# Extinction limit set by loss in the delay arm

**The statement under comment.** A Mach–Zehnder filter has two lossless couplers that each split power equally. One arm is longer than the other by $\Delta L$, and both arms attenuate power at the rate $\alpha>0$ per unit length. As the optical frequency is swept, the ratio of maximum to minimum power at either output is

$$R=\frac{P_{\max}}{P_{\min}}=\coth^2\!\left(\frac{\alpha\,\Delta L}{4}\right).$$

The comments below take the statement apart, one step at a time.

## Comment 1. "A Mach–Zehnder filter": what is assumed

Light of a single frequency enters one input port, and the other input is dark. Each waveguide carries one mode in one polarization. The device is linear, nothing is reflected, and the arms exchange no power between the couplers. The splitting ratio and $\alpha$ keep their values over the frequency range of the sweep.

Fields vary in time as $e^{-i\omega t}$, so a forward wave has the spatial factor $e^{i\beta z}$ with propagation constant $\beta$. Mode amplitudes $A$ are normalized so that $|A|^2$ is the power carried. The short arm has length $L$ and the long arm has length $L+\Delta L$, with the same waveguide cross-section in both.

## Comment 2. "Attenuates power at the rate α": where the first factor of 2 enters

The definition of $\alpha$ is $dP/dz=-\alpha P$, which integrates to $P(z)=P(0)\,e^{-\alpha z}$. Since $P=|A|^2$, the amplitude has magnitude $|A(z)|=|A(0)|\,e^{-\alpha z/2}$. With the phase included,

$$A(z)=A(0)\,e^{i\beta z-\alpha z/2}.$$

Interference adds amplitudes, so the quantity that matters for the extra path is

$$a=e^{-\alpha\Delta L/2},\qquad 0<a<1,$$

while the power transmission of the extra path is $a^2=e^{-\alpha\Delta L}$.

Putting the power transmission in the place of $a$ would turn the final result into $\coth^2(\alpha\Delta L/2)$. As $\alpha\Delta L\to0$ the correct ratio exceeds that one by a factor that tends to

$$\lim_{x\to0}\frac{\tanh^2(x/2)}{\tanh^2(x/4)}=4,$$

because $\tanh u/u\to1$ as $u\to0$. In this limit the slip understates the extinction by 6.02 dB.

## Comment 3. "Couplers that split power equally": why their phases drop out

Let $U$ be the amplitude matrix of the first coupler and $V$ that of the second. A lossless coupler conserves total power for every input vector, hence $U^\dagger U=V^\dagger V=1$. Equal splitting from each input means that every element of both matrices has magnitude $1/\sqrt2$. No further property of the couplers is needed.

Let arm 1 be the long one and let the light enter port $k$ with unit power. The amplitude at output $j$ is the sum over the two arms:

$$t_j=e^{i\beta L-\alpha L/2}\left[V_{j1}U_{1k}\,a\,e^{i\beta\Delta L}+V_{j2}U_{2k}\right].$$

Each product of a $V$ element and a $U$ element has magnitude $\tfrac12$. Write $\theta_j$ for the phase of $V_{j1}U_{1k}$ minus the phase of $V_{j2}U_{2k}$. Taking out the phase of the second term, which has no effect on power, gives

$$P_j=|t_j|^2=\frac{e^{-\alpha L}}{4}\left|1+a\,e^{i\phi_j}\right|^2,\qquad \phi_j=\beta\Delta L+\theta_j .$$

The coupler phases therefore shift the fringe pattern along the phase axis and leave its height and depth unchanged.

The two outputs are shifted against each other by half a fringe. To see this, use the orthogonality of the rows of $V$:

$$V_{11}V_{21}^*+V_{12}V_{22}^*=0\quad\Rightarrow\quad \frac{V_{11}}{V_{12}}=-\frac{V_{22}^*}{V_{21}^*}.$$

The elements of $U$ cancel in the difference $\theta_1-\theta_2$, which is the phase of

$$\frac{V_{11}}{V_{12}}\,\frac{V_{22}}{V_{21}}=-\frac{|V_{22}|^2}{|V_{21}|^2}=-1 .$$

Thus $\theta_1-\theta_2=\pi$ up to a multiple of $2\pi$.

A concrete choice is $U=V=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}$ with input at port 1. It gives

$$P_1=\frac{e^{-\alpha L}}{4}\left|1-a\,e^{i\beta\Delta L}\right|^2,\qquad P_2=\frac{e^{-\alpha L}}{4}\left|1+a\,e^{i\beta\Delta L}\right|^2 .$$

## Comment 4. "The extra path": why the shared length does not count

The factor $e^{-\alpha L}$ multiplies $P_j$ at every phase. It lowers maximum and minimum in the same proportion and cancels from $R$. What limits the extinction is the imbalance of the arms, which is set by $\Delta L$, and not the total loss of the device.

## Comment 5. "Maximum and minimum": why both are reached

Expanding the square modulus gives

$$P_j=\frac{e^{-\alpha L}}{4}\left(1+a^2+2a\cos\phi_j\right).$$

Since $a>0$ and $-1\le\cos\phi_j\le1$, the power lies between the two values

$$P_{\max}=\frac{e^{-\alpha L}}{4}(1+a)^2,\qquad P_{\min}=\frac{e^{-\alpha L}}{4}(1-a)^2 .$$

These are bounds until the sweep is shown to reach them. The phase $\phi_j$ is a continuous function of frequency. If it changes by $2\pi$ or more during the sweep, the intermediate value theorem supplies a frequency with $\cos\phi_j=1$ and another with $\cos\phi_j=-1$. Both bounds are then attained.

The required sweep follows from the dispersion. With effective index $n$ and frequency $\nu$, $\beta=2\pi n\nu/c$. For coupler phases that are constant over the sweep,

$$\frac{d\phi_j}{d\nu}=\frac{2\pi\Delta L}{c}\,\frac{d(n\nu)}{d\nu}=\frac{2\pi n_g\Delta L}{c},\qquad n_g=n+\nu\frac{dn}{d\nu}.$$

If the group index $n_g$ is constant over the sweep, the phase advances by $2\pi$ in the frequency interval

$$\Delta\nu=\frac{c}{n_g\,\Delta L},$$

which is the free spectral range. A maximum and the next minimum are $\Delta\nu/2$ apart. The group index sets the frequency spacing of the extrema; it does not appear in $P_{\max}$ or $P_{\min}$.

## Comment 6. "The hyperbolic cotangent": where the second factor of 2 enters

Dividing the two extrema gives

$$R=\left(\frac{1+a}{1-a}\right)^2=\left(\frac{1+e^{-\alpha\Delta L/2}}{1-e^{-\alpha\Delta L/2}}\right)^2 .$$

Multiply numerator and denominator inside the bracket by $e^{\alpha\Delta L/4}$:

$$\frac{1+e^{-\alpha\Delta L/2}}{1-e^{-\alpha\Delta L/2}}=\frac{e^{\alpha\Delta L/4}+e^{-\alpha\Delta L/4}}{e^{\alpha\Delta L/4}-e^{-\alpha\Delta L/4}}=\coth\!\left(\frac{\alpha\Delta L}{4}\right).$$

Squaring gives the stated result. The 4 in the argument is thus a product of two halves: one from passing from power to amplitude, the other from symmetrizing the exponentials.

## Comment 7. "At either output": the power balance

The cosines of the two outputs have opposite signs, because their phases differ by $\pi$. The outputs therefore add to

$$P_1+P_2=\frac{e^{-\alpha L}}{2}\left(1+a^2\right),$$

which is independent of frequency. Half of the input power enters each arm. Relative to the common factor $e^{-\alpha L}$, the short arm delivers $\tfrac12$ and the long arm $\tfrac12a^2$, so the sum is what power conservation in the second coupler demands.

When one output is at its minimum, the other is at its maximum. Hence $R$ is also the ratio of the two output powers at a frequency where one of them is extinguished as far as the loss permits.

## Comment 8. "Small loss": a bracket in place of an approximation

Set $u=\alpha\Delta L/4>0$. The functions $\tanh u$, $u$ and $\sinh u$ all vanish at $u=0$, and their derivatives obey $1/\cosh^2u<1<\cosh u$ for $u>0$. Therefore $\tanh u<u<\sinh u$. The first inequality gives $\coth^2u>1/u^2$. The second, with $\coth^2u=1+1/\sinh^2u$, gives $\coth^2u<1+1/u^2$. Together,

$$\frac{16}{(\alpha\Delta L)^2}<R<1+\frac{16}{(\alpha\Delta L)^2}.$$

The simple expression $16/(\alpha\Delta L)^2$ thus underestimates $R$ by less than 1 for every positive loss. As the loss tends to zero, $R$ grows without bound, and halving a small $\alpha\Delta L$ raises $R$ by a factor that tends to 4.

## Comment 9. "Loss in decibels": conversion and inversion

Let $A$ be the loss of the extra path in decibels. Then $A=10\log_{10}e^{\alpha\Delta L}$, so $\alpha\Delta L=A\ln(10)/10$ and

$$R=\coth^2\!\left(\frac{A\ln 10}{40}\right),\qquad R_{\mathrm{dB}}=10\log_{10}R .$$

Because $\tanh$ increases with its argument, $R$ falls steadily as $\Delta L$ grows. A required ratio $R_0>1$ therefore fixes a greatest permissible delay length. Taking the positive root of $R_0=[(1+a)/(1-a)]^2$ and solving for $a$ gives

$$a=\frac{\sqrt{R_0}-1}{\sqrt{R_0}+1},\qquad \Delta L_{\max}=\frac{2}{\alpha}\ln\frac{\sqrt{R_0}+1}{\sqrt{R_0}-1}.$$

## Comment 10. "Limit": which premise makes it one

The minimum is nonzero because two unequal amplitudes meet at the output. Equal splitting at the first coupler produces this inequality once the long arm is lossy. Replace that premise: let the first coupler send a power fraction $p$ into the long arm and $1-p$ into the short arm, while the second coupler still splits equally.

Apart from the factor $e^{-\alpha L/2}$, the two contributions at each output now have magnitudes $a\sqrt{p/2}$ and $\sqrt{(1-p)/2}$. They cancel at some frequency if $pa^2=1-p$, that is, for

$$p=\frac{1}{1+a^2}=\frac{1}{1+e^{-\alpha\Delta L}} .$$

The condition does not involve the output index, so both outputs reach zero, each at its own frequencies. At a maximum the equal contributions add, and

$$P'_{\max}=e^{-\alpha L}\left(2\sqrt{\frac{1-p}{2}}\right)^2=e^{-\alpha L}\,\frac{2a^2}{1+a^2}.$$

This peak is lower than the one with equal splitting. Indeed $(1+a)^2>4a$ and $1+a^2>2a$ for $0<a<1$. Their product gives $(1+a)^2(1+a^2)>8a^2$, which rearranges to $(1+a)^2/4>2a^2/(1+a^2)$.

The formula for $R$ is thus a limit for equal splitting. It is not a limit for every interferometer with a lossy delay.

## Comment 11. A silicon rib delay in numbers

Take a silicon rib waveguide with a given loss of 0.3 dB/cm and an extra path of 5 cm. The loss of the extra path is 1.50 dB. For the fringe spacing, assume a model group index $n_g=$ 3.8; the extinction does not depend on this choice. Powers are stated as fractions of $e^{-\alpha L}$ times the input power.

| Quantity | Value |
|---|---|
| $\alpha$ | 0.0691 cm⁻¹ |
| $\alpha\Delta L$ | 0.345 |
| Amplitude factor $a$ | 0.841 |
| Maximum power fraction $(1+a)^2/4$ | 0.848 |
| Minimum power fraction $(1-a)^2/4$ | 0.00629 |
| Ratio $R=\coth^2(\alpha\Delta L/4)$ | 134.8 |
| Lower bound $16/(\alpha\Delta L)^2$ | 134.1 |
| Extinction $R_{\mathrm{dB}}$ | 21.3 dB |
| Free spectral range of the model | 1.58 GHz |

With ideal equal-split couplers, the loss of the delay alone thus caps the extinction at 21.3 dB.

If the filter must reach 30 dB with the same couplers and the same loss per length, Comment 9 gives $\Delta L_{\max}=$ 1.83 cm, which is shorter than the chosen delay. If the delay length must stay, Comment 10 gives the alternative: send the fraction $p=$ 0.585 of the power into the long arm. The minimum then vanishes within the premises, and the maximum power fraction falls from 0.848 to 0.829.

The extra path $\Delta L$ is varied in the plot of the extinction $R_{\mathrm{dB}}$, with equal-split couplers and the loss held at 0.3 dB/cm. The curve falls steadily and crosses the required 30 dB at $\Delta L_{\max}=$ 1.83 cm. At the chosen delay of 5 cm it has dropped to 21.3 dB.

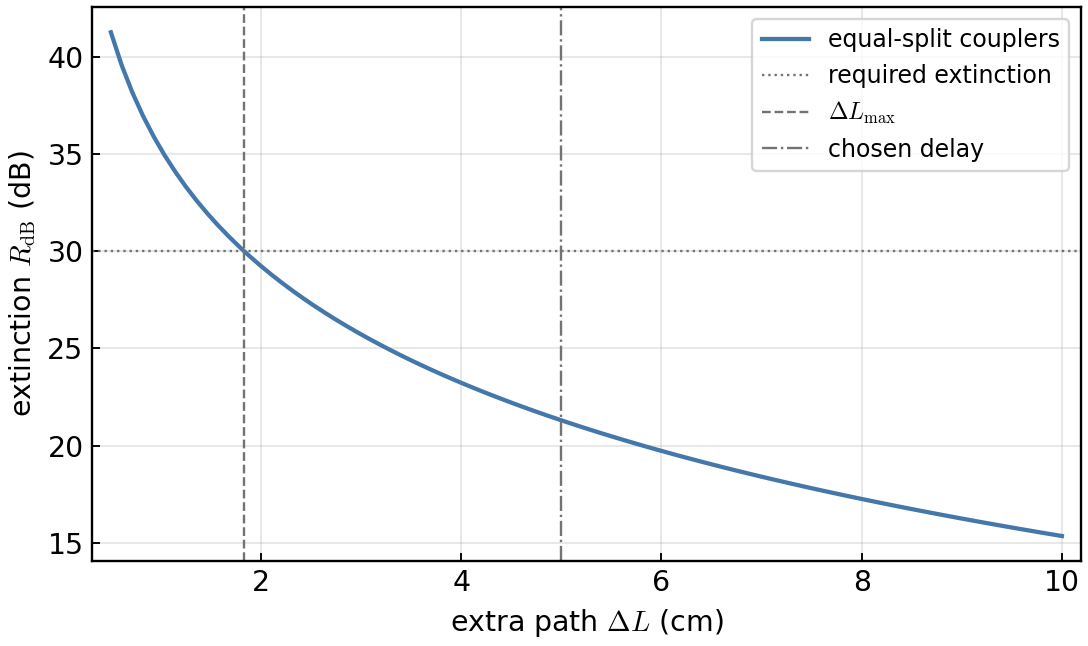

